Grading-rate exponent of the threading density in a relaxed graded buffer

A graded buffer relaxes because threading dislocations glide and leave misfit lines behind them. A steeper grade demands more glide per unit time, and it also raises the strain that drives the glide. With a glide speed proportional to the m-th power of the driving strain, the two effects combine to ρ ∝ R g^(1 − m/2), where ρ is the threading density, R the growth rate and g the misfit gradient. At m = 2 the dependence on g cancels.

1. Premises and conventions

The height z is measured upward from the start of the grade, and the surface is at z = h, with dh/dt = R. The material at height z has the misfit f(z) = g z relative to the substrate, with g > 0 constant. The layer has the larger lattice parameter. Strain ε means the magnitude of its compressive in-plane strain, equal along the two orthogonal in-plane directions x and y. All strains are small, so they add linearly.

The premises are these.

(a) Elasticity is linear and isotropic in the layer plane. The biaxial modulus Y is constant, the in-plane stress is σ = Yε and the elastic energy density is ½(σε + σε) = Yε².

(b) Misfit lines run along x and along y in equal numbers. Each line relieves misfit across its own direction by its in-plane edge component b. Here b is that component and not the full length of the Burgers vector.

(c) A misfit line costs the energy λ per unit length. This λ is a constant, independent of depth and of g. The lines are numerous enough to be described by a continuous density.

(d) All threads are mobile. Half of them travel along x and half along y, each at the speed v measured along the misfit line that it lays down.

(e) At the fixed growth temperature, v = v_r (ε_d/ε_r)^m with m > 0. Here ε_d is the driving strain defined in section 3, and v_r is the speed at the reference strain ε_r. Neither v_r nor ε_r depends on composition. A thread with no positive net force is at rest.

(f) New misfit line is laid at the top of the region that is already relaxed.

(g) Threads are created and lost until the net force on a thread is a fixed multiple of λ. The multiple is the same for all g and R.

Premise (g) is the closure of the model. Section 5 shows why one is needed and what follows without it.

2. The strain scale set by the grade

The first task is to find the strain profile of lowest energy, because it supplies the natural scale of thickness and strain.

Let n(z) be the number of misfit lines of one set, per unit in-plane length and per unit height. A line relieves the material above it, so

ε(z) = g z − b ∫₀^z n(z′) dz′.

Both sets contribute line energy. The energy per unit area is therefore

E = ∫₀^h [Y ε² + 2λ n] dz, with n ≥ 0.

Change n by δn. The strain at z′ changes by −b ∫₀^z′ δn dz. Inserting this into δE and exchanging the order of the two integrations gives

δE = ∫₀^h G(z) δn(z) dz, with G(z) = 2λ − 2Yb ∫_z^h ε(z′) dz′.

At a minimum, G = 0 where lines are present and G ≥ 0 where they are absent. Where G vanishes over an interval, its derivative 2Ybε vanishes too, so the strain there is zero. This suggests a fully relaxed region below a line-free zone of thickness w:

ε = 0 for z < h − w,
ε = g (z − h + w) for h − w < z < h.

In the relaxed region n = g/b, which is positive as required. The condition G = 0 at the bottom of the zone reads

Yb ∫₀^w g s ds = ½ Y b g w² = λ,

where s is the height above the bottom of the zone. Hence

w = √(2λ/(Y b g)).

Inside the zone, at height s above its bottom,

G = 2λ − Y b g (w² − s²) = 2λ s²/w² ≥ 0.

Both conditions are thus met. They are also sufficient. The strain is linear in n and E is quadratic in the strain with a positive coefficient, so E is a convex functional of n. For any other permitted density n′, convexity gives E(n′) − E(n) ≥ ∫ G (n′ − n) dz. The relaxed region contributes nothing to this integral, because G = 0 there. The zone contributes ∫ G n′ dz ≥ 0, because n = 0 there. The profile is therefore a global minimum, provided that h > w.

The surface strain of this profile is

ε_s = g w = √(2λ g/(Y b)).

This is the origin of the square root. A steeper grade builds strain faster with height, in proportion to g, but the zone in which it builds is thinner, in proportion to g^(−1/2). The product grows as g^(1/2).

A second route checks the thickness. For a trial zone of thickness u, the energy is

E(u) = Y g² u³/3 + 2λ (g/b)(h − u).

Setting dE/du = Y g² u² − 2λ g/b to zero gives u² = 2λ/(Y b g), the same result.

3. The strain that moves a thread

The minimum-energy profile cannot itself drive relaxation. A thread that crosses its zone and advances by a unit length releases the elastic energy ½ Y b g w² and spends the line energy λ. These are equal, so the net force is zero. The growing layer must carry more strain than the minimum-energy profile if threads are to glide.

Let the actual line-free zone have the thickness

w_d = r w, with r > 1.

By premise (f) the material below this zone is relaxed. The strain inside it again rises linearly from zero, now to g w_d = r ε_s at the surface. The net force on a thread is the energy released per unit advance:

F = ½ Y b g w_d² − λ = λ (r² − 1).

The last step uses ½ Y b g w² = λ. Premise (g) fixes F/λ, and therefore fixes r.

The driving strain ε_d is defined as the uniform strain that would exert the same net force on a thread spanning the same zone:

Y b w_d ε_d = F.

Substituting F and w_d gives

ε_d = λ (r² − 1)/(Y b r w).

Since λ/(Y b) = ½ g w², this becomes

ε_d = κ ε_s, with κ = (r² − 1)/(2r).

The factor κ measures how far the layer is from the minimum-energy state. It vanishes at r = 1, where the net force vanishes. At fixed r it is a constant, so the driving strain has the same scaling as the surface strain:

ε_d = κ √(2λ g/(Y b)) ∝ g^(1/2).

4. The glide needed to keep up with growth

Let N be the number of misfit lines of one set per unit in-plane length, summed over all heights. Equivalently, N is the length of line of that set per unit area of layer. The threads of the set have the density ρ/2, and each adds the length v per unit time. Hence

dN/dt = ½ ρ v.

The top of the relaxed region is at z_d = h − w_d. All misfit up to that height is relieved, so

g z_d = b N.

Differentiation gives dz_d/dt = b ρ v/(2g). With dh/dt = R, the zone thickness obeys

dw_d/dt = R − b ρ v/(2g).

Growth thickens the zone and glide thins it. In the steady state the two rates balance:

ρ = 2 g R/(b v).

The factor 2 is there because half of the threads serve each in-plane direction.

For a given ρ this steady state is stable. In terms of w_d, the driving strain is

ε_d = ½ g (w_d − w²/w_d),

and its derivative with respect to w_d is ½ g (1 + w²/w_d²), which is positive. The speed v therefore rises from zero at w_d = w without bound as w_d grows. The right-hand side of the rate equation is positive for a zone thinner than the steady one and negative for a thicker one. The zone thickness thus moves toward a single steady value.

5. The exponent

Insert the glide law into the steady-state balance:

ρ = (2 g R/(b v_r)) (ε_r/ε_d)^m.

Then insert ε_d = κ √(2λ g/(Y b)) and collect the powers of g:

ρ = (2R/(b v_r)) (ε_r/κ)^m (Y b/(2λ))^(m/2) g^(1 − m/2).

With r fixed by premise (g), κ is constant and

ρ ∝ R g^(1 − m/2).

The exponent has two parts. The 1 is the demand for relaxation, which is proportional to g. The −m/2 is the gain in speed, because v ∝ ε_d^m ∝ g^(m/2).

If the driving strain is instead held at one value for all grades, v does not depend on g. The balance then gives the fixed-strain law ρ ∝ R g. The two laws compare as follows.

m = 1: ρ ∝ R g^(1/2). The density rises with the grade, more slowly than at fixed strain.
m = 2: ρ ∝ R. The density does not depend on the grade.
m = 3: ρ ∝ R g^(−1/2). The density falls as the grade steepens.

The dependence on g is weaker than linear in magnitude when |1 − m/2| < 1, that is, for 0 < m < 4. At m = 4 the density falls as 1/g, and for larger m it falls faster still.

The role of the closure can now be seen. Force balance and strain balance together fix the combination

ρ κ^m ∝ R g^(1 − m/2),

which is one equation for two unknowns, ρ and κ. Premise (g) supplies the second equation by fixing κ. Suppose instead that no threads are created or lost, so that ρ is fixed. Then κ adjusts, with

κ ∝ R^(1/m) g^(1/m − 1/2).

At m = 2 this exponent of g is zero as well. The cancellation then appears in the other variable: at given ρ and R, the departure from the minimum-energy state is the same for every grade.

6. The case m = 2

For m = 2 the general formula reduces to

ρ = R Y ε_r²/(v_r κ² λ).

Both g and b have dropped out. The gradient drops out because the demand 2gR/b and the speed v are each proportional to g. The edge component drops out because both are also proportional to 1/b. The units confirm the form: R/v_r, ε_r and κ are pure numbers, and Y/λ is an inverse area.

The growth rate remains. Doubling R doubles the demand for glide but leaves the driving strain at κ ε_s, so the density doubles.

This matters when the growth time is prescribed. To reach a final misfit f_f in the time t, the growth rate must be R = f_f/(g t). Substitution into the general law gives

ρ ∝ g^(−m/2) at fixed f_f and t,

which is ρ ∝ 1/g for m = 2. The steeper buffer is thinner, so it can be grown more slowly in the same time, and the lower growth rate reduces the density.

7. Numerical illustration: three grades with m = 2

The example is a model buffer of the graded SiGe kind. All its material parameters are assumed, so the results belong to the model and not to a particular alloy.

Assumed parameters:
biaxial modulus Y = 200 GPa
line energy λ = 4 × 10⁻⁹ J/m
in-plane edge component b = 0.2 nm
zone ratio r = 1.5
glide speed v_r = 10 µm/s at the reference strain ε_r = 0.001

Given conditions:
growth rate R = 1 nm/s
final misfit f_f = 0.012
misfit gradients g = 0.002, 0.004 and 0.008 per µm

The zone ratio gives κ = (r² − 1)/(2r) = 0.417.

Take the middle grade first. The minimum-energy zone has the thickness

w = √(2λ/(Y b g)) = 224 nm,

and its surface strain is ε_s = g w = 8.94 × 10⁻⁴. The driving strain is ε_d = κ ε_s = 3.73 × 10⁻⁴, which gives the glide speed

v = v_r (ε_d/ε_r)² = 1.39 µm/s.

Relaxation at the pace of growth requires ρ v = 2gR/b = 0.0400 µm⁻¹ s⁻¹. Division by v gives

ρ = 2.88 × 10⁶ cm⁻².

The same steps for all three grades give the following values.

Grade g = 0.002 per µm
w = 316 nm, ε_d = 2.64 × 10⁻⁴, v = 0.694 µm/s
graded thickness f_f/g = 6 µm
ρ = 2.88 × 10⁶ cm⁻²

Grade g = 0.004 per µm
w = 224 nm, ε_d = 3.73 × 10⁻⁴, v = 1.39 µm/s
graded thickness f_f/g = 3 µm
ρ = 2.88 × 10⁶ cm⁻²

Grade g = 0.008 per µm
w = 158 nm, ε_d = 5.27 × 10⁻⁴, v = 2.78 µm/s
graded thickness f_f/g = 1.50 µm
ρ = 2.88 × 10⁶ cm⁻²

Each doubling of g doubles the glide speed, and the steady density stays the same. The closed formula R Y ε_r²/(v_r κ² λ) gives 2.88 × 10⁶ cm⁻² directly, without reference to g. In all three cases the graded thickness exceeds the line-free zone r w, as the derivation requires.

For comparison, hold the driving strain at the value of the middle grade. The fixed-strain law then gives 1.44 × 10⁶ cm⁻² for the gentlest grade and 5.76 × 10⁶ cm⁻² for the steepest, a ratio equal to that of the gradients.

The steady threading density ρ is plotted against the misfit gradient g for the fixed-strain law and for m = 1, 2 and 3, with R = 1 nm/s and the assumed Y, λ, b and r held fixed. For every law the glide speed at the middle grade is set to the value found above, 1.39 µm/s, so all four lines meet there. With increasing g the density rises most steeply at fixed strain and more slowly for m = 1, stays constant for m = 2 and falls for m = 3.

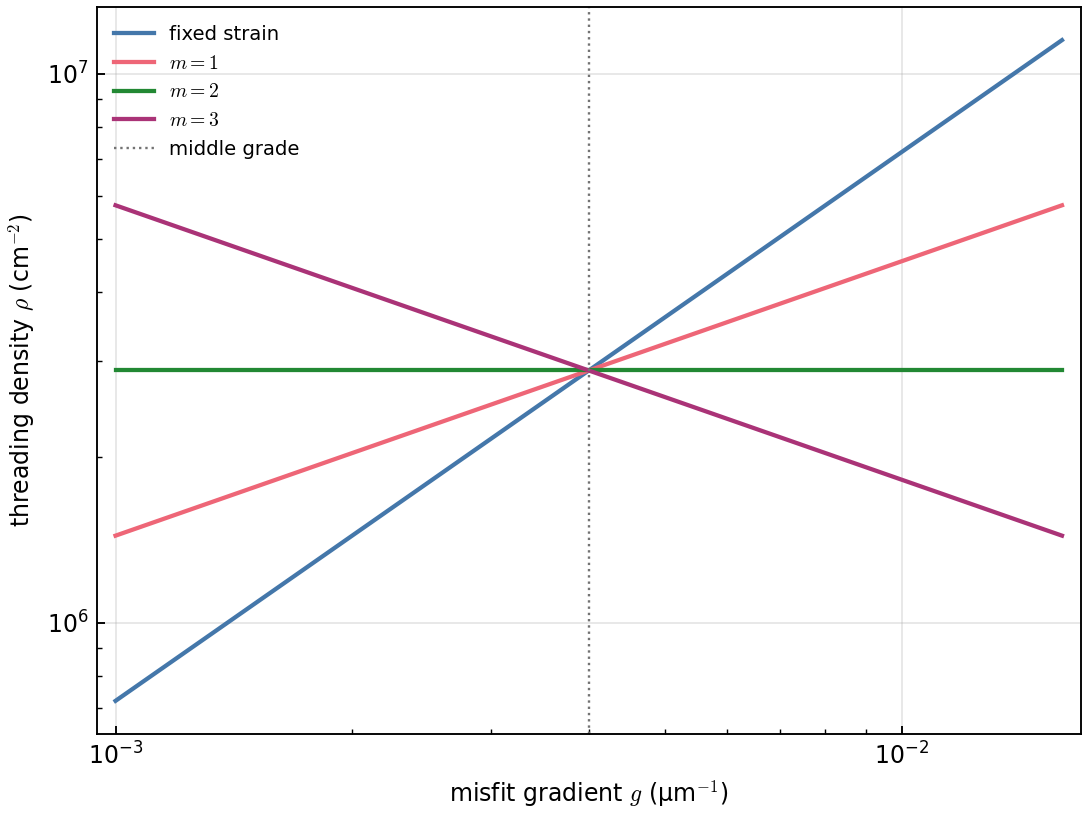

Finally, grow the steepest buffer in the time that the middle one takes, 3000 s. Its growth rate is then 0.500 nm/s, and its steady density is 1.44 × 10⁶ cm⁻², half that of the middle buffer.